# Span-free board strain in a drop impact

A bare board strip rests on a frame that falls, strikes the floor and rebounds. The aim is the peak bending strain that the strip's first vibration mode produces at its surface. With $V$ the frame's velocity change and $c=\sqrt{E/\rho}$, the result will be

$$\varepsilon_1=\frac{4\sqrt3}{\pi}\,\frac{V}{c}.$$

Neither the span nor the thickness appears. At each **Predict** prompt, stop and commit to an answer before reading on.

## Premises and conventions

The strip has span $L$, width $b$, thickness $h$, density $\rho$ and Young's modulus $E$ along the span, all uniform. Its cross-section has area $A=bh$ and second moment

$$I=b\int_{-h/2}^{h/2}z^2\,dz=\frac{bh^3}{12}.$$

The premises are:

1. The strip is a slender, undamped, linearly elastic Euler–Bernoulli beam. Shear deformation and rotary inertia are left out, and the stress is uniaxial.
2. Both ends are simply supported. One end can slide along the span, so no axial force arises. Slopes are small, and their squares are dropped against 1.
3. The frame is rigid, and the strip's reaction does not alter its motion.
4. Before the impact the strip is straight and at rest relative to the frame.
5. The impact duration $\delta$ tends to zero. Afterwards the frame is in free flight for at least a quarter of the first-mode period, and the strip touches nothing but its supports.

Displacements and the through-thickness coordinate $z$ are positive downward, with $z=0$ at mid-thickness. The frame's displacement is $y_f(t)$, and $w(x,t)$ is the strip's displacement relative to the frame, with $0\le x\le L$. Tensile strain is positive, so bending gives $\varepsilon=-z\,\partial^2w/\partial x^2$.

## Step 1: Write the motion relative to the frame

The strip's total displacement is $y_f+w$. Newton's second law per unit length, with gravitational acceleration $g$, reads

$$\rho A\left(\ddot y_f+\frac{\partial^2 w}{\partial t^2}\right)+EI\frac{\partial^4 w}{\partial x^4}=\rho A g.$$

Moving the frame's acceleration to the right gives

$$\rho A\frac{\partial^2 w}{\partial t^2}+EI\frac{\partial^4 w}{\partial x^4}=\rho A f(t),\qquad f=g-\ddot y_f.$$

**Predict:** does gravity bend the strip while the frame is in free flight?

No. In free flight $\ddot y_f=g$, so $f=0$. The strip and the frame share the same gravitational acceleration, and the relative motion is a free vibration.

## Step 2: Project onto the modes

At simple supports the displacement and the bending moment vanish, so $w=\partial^2w/\partial x^2=0$ at both ends. The functions $\sin(n\pi x/L)$, with $n=1,2,\dots$, satisfy these conditions. Define the modal coordinates

$$q_n(t)=\frac2L\int_0^L w\,\sin\frac{n\pi x}{L}\,dx,\qquad w=\sum_{n=1}^{\infty}q_n\sin\frac{n\pi x}{L}.$$

Multiply the equation of motion by $(2/L)\sin(n\pi x/L)$ and integrate over the span. Four integrations by parts move the derivatives from $w$ to the sine. All boundary terms vanish, because $w$, the sine and their second derivatives are zero at the ends. The result is

$$\ddot q_n+\omega_n^2q_n=b_nf(t),$$

with

$$\omega_n=\left(\frac{n\pi}{L}\right)^2\sqrt{\frac{EI}{\rho A}}=\left(\frac{n\pi}{L}\right)^2\frac{ch}{\sqrt{12}},$$

$$b_n=\frac2L\int_0^L\sin\frac{n\pi x}{L}\,dx=\frac{2(1-\cos n\pi)}{n\pi}.$$

**Predict:** which modes does the impact excite?

The odd ones. For even $n$, $b_n=0$; for odd $n$, $b_n=4/(n\pi)$. In particular, $b_1=4/\pi$.

## Step 3: Turn the impact into an initial velocity

Let the frame arrive with downward speed $v$ and leave with upward speed $rv$, where $0\le r\le1$. Its velocity changes from $+v$ to $-rv$, a change of magnitude

$$V=(1+r)v.$$

**Predict:** does a rebound reduce or increase the strip's loading at fixed $v$?

It increases the loading, since $V$ grows with $r$. The frame reverses while the strip's inertia carries it onward.

To see this in the modal equation, integrate it over the impact:

$$\dot q_n(\delta)-\dot q_n(0)+\omega_n^2\int_0^\delta q_n\,dt=b_n\left(g\delta+V\right).$$

The impulse is finite, so $\dot q_n$ stays finite and $q_n$ changes by an amount of order $\delta$. The remaining integral is of order $\delta^2$. As $\delta\to0$, the state just after impact is therefore

$$q_n=0,\qquad \dot q_n=b_nV.$$

Resetting $t=0$ to this instant, the free vibration of the first mode is

$$q_1(t)=\frac{4V}{\pi\omega_1}\sin\omega_1t.$$

Its first peak comes at $t=\pi/(2\omega_1)$, with amplitude

$$Q=\frac{4V}{\pi\omega_1}=\frac{4\sqrt{12}}{\pi^3}\,\frac{V L^2}{c h}.$$

## Step 4: Convert deflection into strain

**Predict:** if the span doubles, $Q$ grows fourfold. What happens to the curvature?

Differentiating $Q\sin(\pi x/L)$ twice brings in the factor $-(\pi/L)^2$. The peak curvature magnitude, at midspan, is

$$\kappa_1=\left(\frac{\pi}{L}\right)^2Q=\frac{4\sqrt{12}}{\pi}\,\frac{V}{ch}.$$

The span has cancelled. The tensile face lies at $z=h/2$, so

$$\varepsilon_1=\frac h2\,\kappa_1=\frac{2\sqrt{12}}{\pi}\,\frac Vc.$$

Since $\sqrt{12}=2\sqrt3$,

$$\boxed{\varepsilon_1=\frac{4\sqrt3}{\pi}\,\frac Vc}$$

The thickness has cancelled too: a thicker strip bends to a smaller curvature, but its surface lies proportionally farther from mid-thickness.

The span and thickness do enter the small-slope premise. The largest first-mode slope, at the ends, is

$$s=\frac{\pi Q}{L}=\frac{8\sqrt3}{\pi^2}\,\frac Vc\,\frac Lh.$$

Within the premises, the strain formula is independent of $L$ and $h$.

## Step 5: Compare with all modes at the same instant

**Predict:** at the first-mode peak, do the other modes raise or lower the midspan strain?

For every odd $n$, $n^2-1$ is divisible by 8. Since $\omega_n=n^2\omega_1$, it follows that $\sin(n^2\pi/2)=1$: all excited modes reach an extreme together. Their coordinates at that instant are

$$q_n=\frac{4V}{n\pi\,\omega_n}=\frac{4V}{n^3\pi\,\omega_1}\qquad(n\text{ odd}).$$

These are the sine coefficients of the parabola

$$w=\frac{\kappa}{2}\,x(L-x),\qquad \kappa=\frac{\sqrt{12}\,V}{ch},$$

because, for odd $n$,

$$\frac2L\int_0^L\frac{\kappa}{2}x(L-x)\sin\frac{n\pi x}{L}\,dx=\frac{4\kappa L^2}{n^3\pi^3}.$$

Inside the span the curvature magnitude is thus uniform, and the total surface strain is

$$\varepsilon_{\mathrm{all}}=\frac{h\kappa}{2}=\sqrt3\,\frac Vc=\frac{\pi}{4}\,\varepsilon_1.$$

The other modes lower the midspan strain at this instant. Energy conservation confirms the value. All modal velocities are zero, so the initial kinetic energy relative to the frame has become bending energy:

$$\frac12\rho AV^2L=\frac12EI\kappa^2L.$$

Solving for $\kappa$ gives the same curvature. This comparison concerns one instant; $\varepsilon_1$ is the peak of the first-mode contribution, not a bound on the total strain at all times.

The surface strain on the tensile face, in units of $V/c$, is plotted against the position $x/L$ at the instant of the first-mode peak. The first mode alone exceeds the uniform all-mode strain around midspan and falls below it towards the supports.

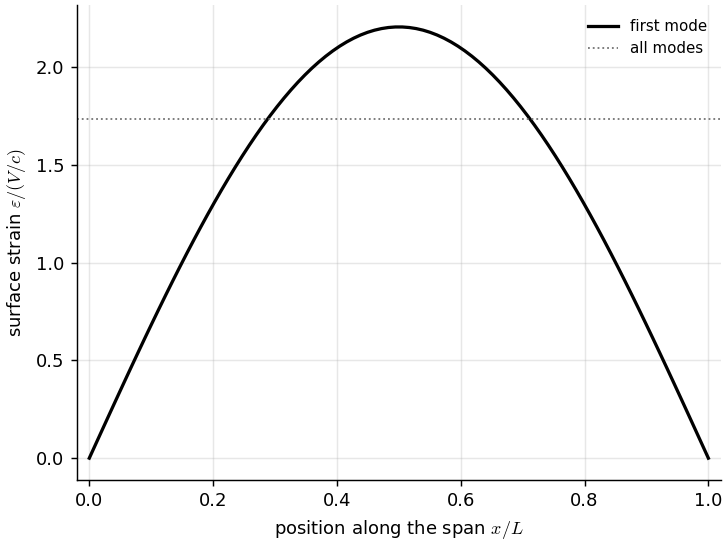

## Numerical illustration: a dropped phone board

Model the phone as the rigid frame and its glass-epoxy board as the strip. The phone falls from rest through 1.5 m without air drag, with $g=$ 9.81 m/s². The assumed rebound ratio is $r=$ 0.5. The assumed laminate properties are $E=$ 20 GPa and $\rho=$ 2000 kg/m³. The numbers below belong to this model.

**Predict:** which of these inputs would you change to halve the strain, and by what factor?

Energy conservation during the fall gives

$$v=\sqrt{2gH},$$

where $H$ is the drop height. Thus $v=$ 5.42 m/s, and the velocity change is $V=(1+r)v=$ 8.14 m/s. The laminate has $c=\sqrt{E/\rho}=$ 3160 m/s. The first-mode peak surface strain is therefore

$\varepsilon_1=$ **0.567 %**.

Since $\varepsilon_1\propto\sqrt H$ at fixed $r$, $E$ and $\rho$, reducing the drop height to one quarter halves the strain. Raising $E$ fourfold does the same.

The small-slope and free-flight premises can be checked for an assumed span of 50 mm and an assumed thickness of 1 mm:

| Quantity | Value |
|---|---|
| First-mode deflection $Q$ | 2.87 mm |
| Squared end slope $s^2$ | 0.0326 |
| Time to the first peak, $\pi/(2\omega_1)$ | 0.436 ms |
| Free flight before the next floor contact, $2rv/g$ | 553 ms |

The squared slope is below the tolerance of 0.05 chosen here, and the first peak occurs before the next floor contact. Under premises 1–5, the strain of 0.567 % follows from the drop, the rebound and the laminate's $c$, without using the span or thickness.